## Growth by recombining oxygen atoms: a three-layer model

Ultraviolet light supplies O atoms to the surface of an oxide on germanium at 200 °C. The atoms diffuse inward with diffusivity $D$, and those that reach the germanium react at once. The others are lost to recombination, with loss length $\lambda=\sqrt{D/k}=$ 1.5 nm, where $k$ is the loss rate per mobile atom.

**Premises.** The oxide holds fixed capture sites of uniform density, which capture a mobile atom with the same rate coefficient whether empty or occupied. An atom caught by an empty site stays there. One caught by an occupied site forms O$_2$ with the atom held there, and the site is empty again. The loss per volume is then $kC$, linear in the mobile concentration $C$. The O$_2$ does not oxidise germanium. The surface concentration $C_0$, $D$ and $k$ are constant, the concentration profile is steady at each thickness, and no oxide is removed. The oxide volume per incorporated O atom is $v$.

### The general statement

Let $y$ be the depth below the surface and $x$ the oxide thickness. The steady profile obeys $C''=C/\lambda^2$ with $C(0)=C_0$ and $C(x)=0$, so

$$C(y)=C_0\,\frac{\sinh[(x-y)/\lambda]}{\sinh(x/\lambda)},\qquad \frac{dx}{dt}=-vD\,C'(x)=\frac{vDC_0}{\lambda\sinh(x/\lambda)} .$$

Integration from $x=0$ at $t=0$ gives

$$\cosh\frac{x}{\lambda}-1=\frac{vDC_0\,t}{\lambda^2}=vC_0k\,t .$$

For $x\ll\lambda$ this becomes the parabolic law $x^2=2vDC_0t$. For $x\gg\lambda$ it becomes the logarithmic law $x=\lambda\ln(2vC_0kt)$.

### The model

Replace the continuous depth by planes $j=0,1,\dots,n$ with spacing $a$. Plane 0 is held at $C_0$, and plane $n$ is the germanium interface, with $C_n=0$. An atom hops to each neighbouring plane at rate $w=D/a^2$. On the planes between,

$$w\,(C_{j-1}+C_{j+1}-2C_j)=k\,C_j .$$

The flux into the germanium is $waC_{n-1}$. The chain with $n$ steps applies while the thickness grows from $(n-\tfrac12)a$ to $(n+\tfrac12)a$. This stage needs $a/v$ atoms per area and lasts

$$T_n=\frac{1}{v\,w\,C_{n-1}} .$$

The first half layer has zero diffusion distance and is taken to form at $t=0$. The thickness $x=na$ is therefore reached halfway through stage $n$, at

$$t_n=T_1+\dots+T_{n-1}+\tfrac12T_n .$$

Now choose the coarse spacing $a=\lambda$, for which $w=k$. Three stages suffice to reach $x=3\lambda$, and they need at most two interior planes:

- $n=1$: the source plane feeds the interface directly, so $C_{n-1}=C_0$.
- $n=2$: $C_0-2C_1=C_1$, so $C_1=C_0/3$.
- $n=3$: $3C_1-C_2=C_0$ and $3C_2=C_1$, so $C_1=3C_0/8$ and $C_2=C_0/8$.

With $\tau=1/(vC_0k)$, the stages last $\tau$, $3\tau$ and $8\tau$. Hence

$$t_1=\tfrac12\tau,\qquad t_2=\tfrac52\tau,\qquad t_3=8\tau .$$

Define $\theta$ by $\cosh\theta=\tfrac32$. Then $\cosh2\theta=\tfrac72$ and $\cosh3\theta=9$, so all three times satisfy

$$\cosh(n\theta)-1=vC_0k\,t_n .$$

### Why the forms agree

For any spacing, set $2\cosh\theta=2+k/w$, which is equivalent to $2\sinh(\theta/2)=a/\lambda$. The plane equations then give

$$C_j=C_0\frac{\sinh[(n-j)\theta]}{\sinh(n\theta)},\qquad T_n=\frac{\sinh(n\theta)}{vwC_0\sinh\theta}.$$

With $t_0=T_0=0$, successive times differ by $\tfrac12(T_n+T_{n-1})$. The identity

$$\sinh n\theta+\sinh(n-1)\theta=\coth\tfrac{\theta}{2}\,[\cosh n\theta-\cosh(n-1)\theta]$$

makes the sum telescope:

$$\cosh(n\theta)-1=2\sinh\theta\tanh\tfrac{\theta}{2}\;vwC_0t_n=4\sinh^2\tfrac{\theta}{2}\;vwC_0t_n=vC_0k\,t_n .$$

Since $n\theta=x\theta/a$, the layered model obeys the general law with $\lambda$ on the left replaced by $\lambda_a=a/\theta$, while $vC_0k$ is unchanged. As $a\to0$ at fixed $\lambda$, $\lambda_a\to\lambda$.

### Numbers

Take the assumed values $v=$ 0.02 nm³, $C_0=$ 10¹⁸ cm⁻³ and $D=$ 10⁻¹² cm²/s. They give $k=$ 44.4 s⁻¹ and $\tau=$ 1125 s. The times below belong to this model.

| $n$ | $x$ (nm) | $C_{n-1}/C_0$ | $t_n$, layers (s) | $t$, continuum (s) |
|---|---|---|---|---|
| 1 | 1.5 | 1 | 562 | 611 |
| 2 | 3.0 | 1/3 | 2810 | 3110 |
| 3 | 4.5 | 1/8 | 9000 | 1.02 × 10⁴ |

For $a=\lambda$ the layered loss length is $\lambda_a=$ 1.56 nm. At equal times the layered thickness exceeds the continuum thickness by the same factor, $\lambda_a/\lambda=$ 1.04, at all three points.

The continuum curve starts close to the parabolic law and approaches the logarithmic law, a straight line on these axes, as the oxide thickens. Plotted is the time needed to reach thickness $x$, with $\lambda=$ 1.5 nm, $v=$ 0.02 nm³, $C_0=$ 10¹⁸ cm⁻³ and $D=$ 10⁻¹² cm²/s held fixed. The three layered times for $a=\lambda$ lie slightly below the continuum curve and follow the same bend.

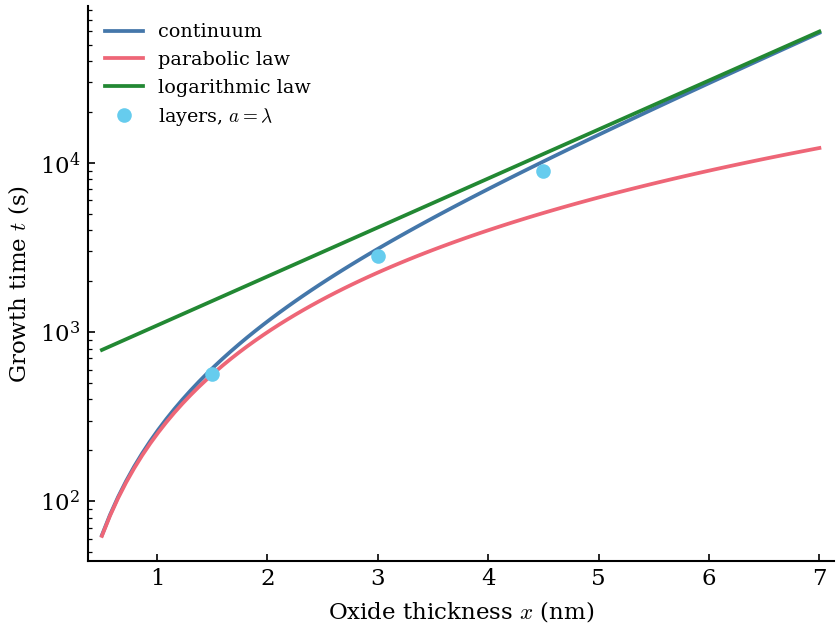

The change of growth law is visible in the stage durations. Without loss, $k=0$, the profile is linear and $T_n=n/(vwC_0)$. The durations stand as $1:2:3$, and $t_n=n^2/(2vwC_0)$ is the parabolic law $x^2=2vDC_0t_n$. With loss they stand as $1:3:8$. For large $n$ each further layer takes $e^\theta=(3+\sqrt5)/2=$ 2.62 times as long as the one before, which is logarithmic growth.

The steady-profile premise can be checked within the model. Deviations from the steady profile decay at rate $3k$ for $n=2$ and at rates $2k$ and $4k$ for $n=3$. The slowest decay time, divided by the stage duration, is $vC_0/9=$ 2.22 × 10⁻⁶ for $n=2$ and $vC_0/16=$ 1.25 × 10⁻⁶ for $n=3$.